# The scattering angle as a sum over m points

Dear Clara,

Your boron profile is built from binary collisions. Each collision supplies an energy and an impact parameter, and the program must return a scattering angle. The angle is an integral whose integrand diverges at closest approach. Below I turn that integral into a sum over $m$ fixed points, derive the error of the sum, and work through one collision of boron with silicon at 10 keV.

## Premises and conventions

1. The collision is classical, non-relativistic and elastic. The projectile has mass $M_1$, speed $v$ and energy $E=\tfrac12M_1v^2$. The target atom has mass $M_2$ and is initially at rest and free.
2. The force is central, with a potential energy $V(r)$ that depends on the separation $r$.
3. The potential is a screened Coulomb repulsion,
$$V(r)=\frac{K}{r}\,\varphi(r/a),\qquad K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad \varphi(x)=\sum_{i=1}^{4}c_i\,e^{-d_ix},$$
with all $c_i$, $d_i$ and the screening length $a$ positive. Hence $V$ is positive, smooth for $r>0$, strictly decreasing, and tends to zero at large $r$.
4. The impact parameter $b$ is positive.

The reduced mass is $\mu=M_1M_2/(M_1+M_2)$, and the energy of relative motion is
$$E_c=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E .$$
The angle $\theta$ is the deflection of the relative velocity, in radians. It is zero for a straight path and $\pi$ for complete reversal.

## From the orbit to an integral

Let $\chi$ be the polar angle of the separation vector. Conservation of angular momentum gives $\mu r^2\dot\chi=\mu vb$, so $\dot\chi=vb/r^2$. Conservation of energy gives
$$\tfrac12\mu\left(\dot r^2+r^2\dot\chi^2\right)+V(r)=E_c .$$
Inserting $\dot\chi$ and dividing by $E_c=\tfrac12\mu v^2$, we find
$$\dot r^2=v^2f(r),\qquad f(r)=1-\frac{V(r)}{E_c}-\frac{b^2}{r^2}.$$

Both subtracted terms decrease as $r$ grows, so $f$ is strictly increasing. It runs from $-\infty$ at $r\to0$ to 1 at $r\to\infty$. It therefore has one zero $r_0$, the distance of closest approach.

On the outgoing branch $\dot r=v\sqrt{f}$, and hence
$$\frac{d\chi}{dr}=\frac{\dot\chi}{\dot r}=\frac{b}{r^2\sqrt{f(r)}} .$$
The incoming branch is the mirror image of the outgoing one, because the equations for $\dot r^2$ and $\dot\chi$ are the same on both. The separation vector thus turns through twice the angle swept from $r_0$ to infinity. A straight path would turn it through $\pi$. The deflection is the difference:
$$\theta=\pi-2b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{f(r)}}. \tag{1}$$

Now put $u=r_0/r$. Then $dr/r^2=-du/r_0$, and the limits become 1 and 0. With
$$F(u)=f(r_0/u)=1-\frac{V(r_0/u)}{E_c}-\frac{b^2u^2}{r_0^2},$$
equation (1) reads
$$\theta=\pi-\frac{2b}{r_0}\int_0^1\frac{du}{\sqrt{F(u)}}. \tag{2}$$

**A check of the prefactor.** Take for a moment the bare Coulomb potential $V=K/r$ and set $k=K/(E_cr_0)$. Since $F(1)=0$, we have $b^2/r_0^2=1-k$, so $F=1-ku-(1-k)u^2$. The integral is elementary:
$$\int_0^1\frac{du}{\sqrt F}=\frac{1}{\sqrt{1-k}}\left[\arcsin\frac{2(1-k)u+k}{2-k}\right]_0^1=\frac{1}{\sqrt{1-k}}\left[\frac{\pi}{2}-\arcsin\frac{k}{2-k}\right].$$
Equation (2) then gives $\sin(\theta/2)=k/(2-k)$, which is equivalent to
$$\tan\frac{\theta}{2}=\frac{k}{2\sqrt{1-k}}=\frac{K}{2bE_c}.$$
This is Rutherford's relation. From here on the potential is again the screened one.

## Removing the singularity

At $u=1$ the function $F$ vanishes, so the integrand of (2) diverges. I separate the divergence by defining
$$g(u)=\sqrt{\frac{1-u^2}{F(u)}}=\sqrt{\frac{1-u^2}{1-V(r_0/u)/E_c-b^2u^2/r_0^2}} .$$
Then $1/\sqrt F=g/\sqrt{1-u^2}$. The substitution $u=\cos t$ has $du=-\sin t\,dt$, and $\sin t$ cancels $\sqrt{1-u^2}$:
$$\theta=\pi-\frac{2b}{r_0}\int_0^{\pi/2}g(\cos t)\,dt. \tag{3}$$

We need to know that $g$ is smooth at both ends.

**At closest approach, $u=1$.** As $u$ increases, $V(r_0/u)$ increases, so $F'(u)<0$ for $0<u\le1$. Because $F(1)=0$, the fundamental theorem of calculus gives
$$F(u)=(1-u)\,q(u),\qquad q(u)=-\int_0^1F'\big(u+\tau(1-u)\big)\,d\tau .$$
The function $q$ is positive and smooth, also slightly beyond $u=1$. The factor $1-u$ cancels in $g$, leaving $g(u)=\sqrt{(1+u)/q(u)}$. In particular,
$$g(1)=\sqrt{\frac{2}{-F'(1)}}=\left[\frac{b^2}{r_0^2}-\frac{r_0V'(r_0)}{2E_c}\right]^{-1/2}.$$

**At infinite separation, $u=0$.** Here
$$V(r_0/u)=\frac{Ku}{r_0}\sum_ic_i\,e^{-d_ir_0/(au)} .$$
Every derivative of this expression is a sum of exponentials $e^{-d_ir_0/(au)}$ multiplied by powers of $u$ and $1/u$. The exponentials win, so every derivative tends to zero as $u\to0^+$. The other terms in $g$ contain $u^2$. The even extension $g(|u|)$ is therefore smooth through $u=0$.

It follows that
$$G(t)=g(|\cos t|)$$
is smooth for all real $t$, even in $t$, and periodic with period $\pi$.

## The sum and its error

Divide $0\le t\le\pi/2$ into $m$ equal intervals of width $\pi/(2m)$ and evaluate $G$ at their midpoints,
$$t_j=\frac{(2j-1)\pi}{4m},\qquad u_j=\cos t_j,\qquad j=1,\dots,m .$$
The midpoint rule replaces the integral in (3) by
$$\int_0^{\pi/2}g(\cos t)\,dt\;\approx\;\frac{\pi}{2m}\sum_{j=1}^{m}g(u_j).$$
Inserted in (3), it gives the working formula
$$\boxed{\;\theta\approx\theta_m=\pi\left[1-\frac{b}{m\,r_0}\sum_{j=1}^{m}g(u_j)\right],\qquad u_j=\cos\frac{(2j-1)\pi}{4m}\;} \tag{4}$$

To find the error, expand $G$ in its Fourier series,
$$G(t)=A_0+\sum_{n=1}^{\infty}A_n\cos2nt .$$
Each cosine with $n\ge1$ integrates to zero over $0\le t\le\pi/2$, so the integral in (3) equals $\pi A_0/2$ and
$$\theta=\pi\left[1-\frac{b}{r_0}A_0\right].$$

For the sum we need the average of $\cos2nt_j$ over the nodes. With $y=n\pi/(2m)$ we have $2nt_j=(2j-1)y$. Multiplying each cosine by $2\sin y$ makes the sum telescope, since $2\sin y\cos(2j-1)y=\sin2jy-\sin2(j-1)y$. Thus, for $\sin y\ne0$,
$$\sum_{j=1}^m\cos(2j-1)y=\frac{\sin2my}{2\sin y}=\frac{\sin n\pi}{2\sin y}=0 .$$
The case $\sin y=0$ arises when $n=2mp$ with integer $p$. Then $y=p\pi$, and every cosine equals $(-1)^p$. Hence
$$\frac1m\sum_{j=1}^{m}g(u_j)=A_0+\sum_{p=1}^{\infty}(-1)^pA_{2mp},$$
$$\theta_m-\theta=-\frac{\pi b}{r_0}\sum_{p=1}^{\infty}(-1)^pA_{2mp}. \tag{5}$$

Two consequences follow.

**Polynomials.** If $g$ is an even polynomial of degree at most $4m-2$, then $G$ contains cosines up to $n=2m-1$. No term survives in (5), and the sum reproduces the integral without error. For $g=u^{4m}$ the coefficient $A_{2m}=2^{1-4m}$ survives, so this degree is the first even one to fail.

This is the Gauss–Mehler property. The nodes $\pm u_j$ together are the $2m$ Gauss nodes for the weight $1/\sqrt{1-u^2}$ on $-1<u<1$, each with weight $\pi/(2m)$. Evenness folds the two halves together and leaves the $m$ positive nodes in (4).

**The screened potential.** Integrate the formula for $A_n$ by parts $q$ times over one period. The boundary terms cancel by periodicity, and
$$A_n=\frac2\pi\int_0^\pi G(t)\cos2nt\,dt\quad\Rightarrow\quad |A_n|\le\frac{2B_q}{(2n)^q},\qquad B_q=\max_t\left|\frac{d^qG}{dt^q}\right| .$$
For $q\ge2$ this also makes the Fourier series absolutely convergent, which justifies summing it term by term. Equation (5) then yields
$$|\theta_m-\theta|\le\frac{2\pi b}{r_0}\,\frac{B_q\,\zeta(q)}{(4m)^q},\qquad q=2,3,\dots,$$
where $\zeta(q)=\sum_{p\ge1}p^{-q}$. Since $q$ can be chosen as large as we like, the error at fixed $b$ and $E_c$ falls faster than any fixed power of $1/m$.

## What the angle does to the ion's energy

The centre of mass moves at $w=M_1v/(M_1+M_2)$. In its frame the target arrives with velocity $-w(1,0)$. After the elastic collision it has the same speed and a direction rotated by $\theta$, so its velocity is $-w(\cos\theta,\sin\theta)$. Adding the centre-of-mass velocity gives $w(1-\cos\theta,-\sin\theta)$ in the laboratory, whose square is $4w^2\sin^2(\theta/2)$. The energy passed to the target is therefore
$$T=\tfrac12M_2\,4w^2\sin^2\frac\theta2=\frac{4M_1M_2}{(M_1+M_2)^2}\,E\,\sin^2\frac{\theta}{2}. \tag{6}$$

## One boron–silicon collision

Take $E=$ 10 keV, $b=$ 0.2 Å, $Z_1=$ 5, $Z_2=$ 14, $M_1=$ 11.009 amu and $M_2=$ 27.977 amu. For the potential I use the four-exponential screening form of Ziegler, Biersack and Littmark with the following assumed parameters. The screening length is
$$a=\frac{\kappa\,a_0}{Z_1^{\,p}+Z_2^{\,p}},$$
where $a_0$ is the Bohr radius, $\kappa=$ 0.8854 and $p=$ 0.23. The coefficients are:

| $i$ | $c_i$ | $d_i$ |
|---|---|---|
| 1 | 0.1818 | 3.2 |
| 2 | 0.5099 | 0.9423 |
| 3 | 0.2802 | 0.4029 |
| 4 | 0.02817 | 0.2016 |

The angles and energies below are results of this model. The formulas give $a=$ 0.1427 Å and $E_c=$ 7.176 keV.

In the scaled variables $x=r/a$, $\beta=b/a$ and $\epsilon=aE_c/K$, closest approach is the root of
$$1-\frac{\varphi(x_0)}{\epsilon x_0}-\frac{\beta^2}{x_0^2}=0 .$$
With $\epsilon=$ 1.016 and $\beta=$ 1.401, the root is $x_0=$ 1.5513, or $r_0=$ 0.2214 Å.

For $m=4$ the nodes and function values are:

| $j$ | $u_j$ | $g(u_j)$ |
|---|---|---|
| 1 | 0.98079 | 1.00137 |
| 2 | 0.83147 | 0.998853 |
| 3 | 0.55557 | 0.995593 |
| 4 | 0.19509 | 0.997484 |

Their sum is 3.99330, and (4) gives $\theta_4=$ 0.30848 rad, or 17.675°.

The variable $u=r_0/r$ runs from large separation on the left towards closest approach on the right, with $E=$ 10 keV and $b=$ 0.2 Å held fixed. The original integrand $1/\sqrt{F}$ climbs steeply towards $u=1$, whereas $g$ stays close to 1. The four nodes therefore sample a nearly flat function, even where they crowd towards closest approach.

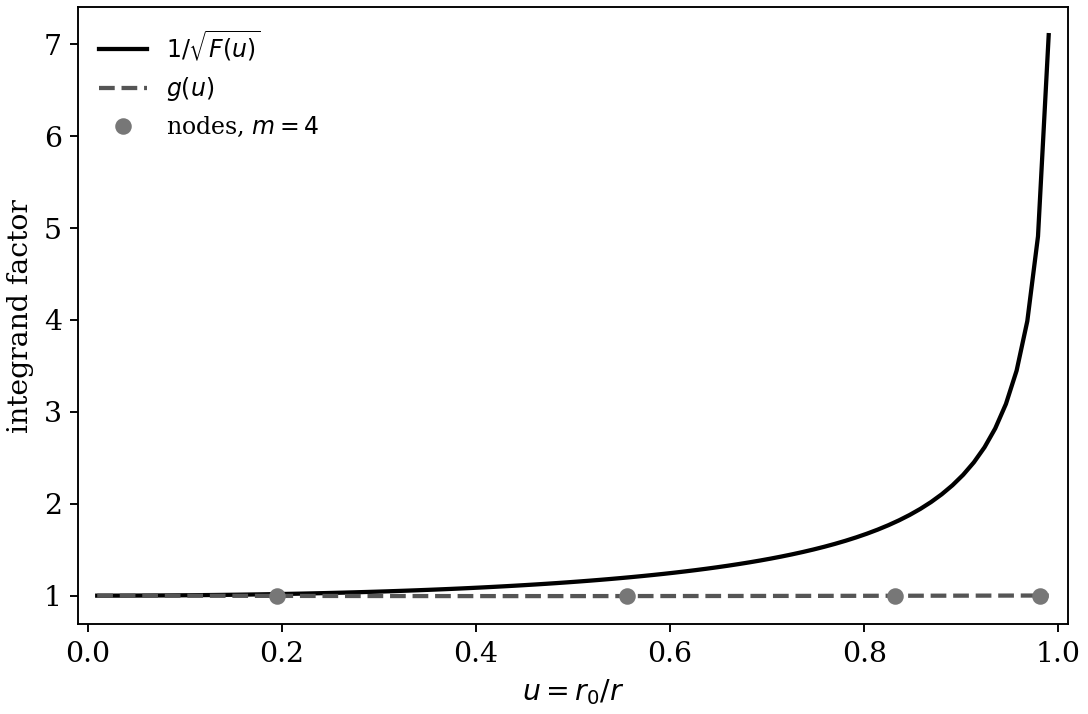

For comparison I integrated (2) numerically by another route. With $u=1-s^2$, the integrand becomes $2s/\sqrt{F(1-s^2)}$. Since $F(1-s^2)=s^2q(1-s^2)$, it equals $2/\sqrt{q(1-s^2)}$ for $s>0$. This is a smooth function of $s^2$ near $s=0$ and tends to $2/\sqrt{-F'(1)}$ as $s\to0^+$. I used that limit for $s<1/1000$, which leaves an error of third order in the width of this interval. For $u<1/100$ I dropped $V/E_c$, which is at most 4.7 × 10⁻¹⁸ there, and integrated analytically. Adaptive quadrature covered the rest. The result is $\theta=$ 17.6666°.

| $m$ | $\theta_m$ (degrees) | $\theta_m-\theta$ (degrees) |
|---|---|---|
| 1 | 17.8782 | 0.21 |
| 2 | 17.7467 | 0.080 |
| 4 | 17.6747 | 0.0081 |
| 8 | 17.6666 | −4.3 × 10⁻⁵ |

For this collision, four evaluations of $g$ give the angle to within one per cent. With $\theta_4$ in (6), the boron ion passes $T=$ 191 eV to the silicon atom.

Yours,

Martin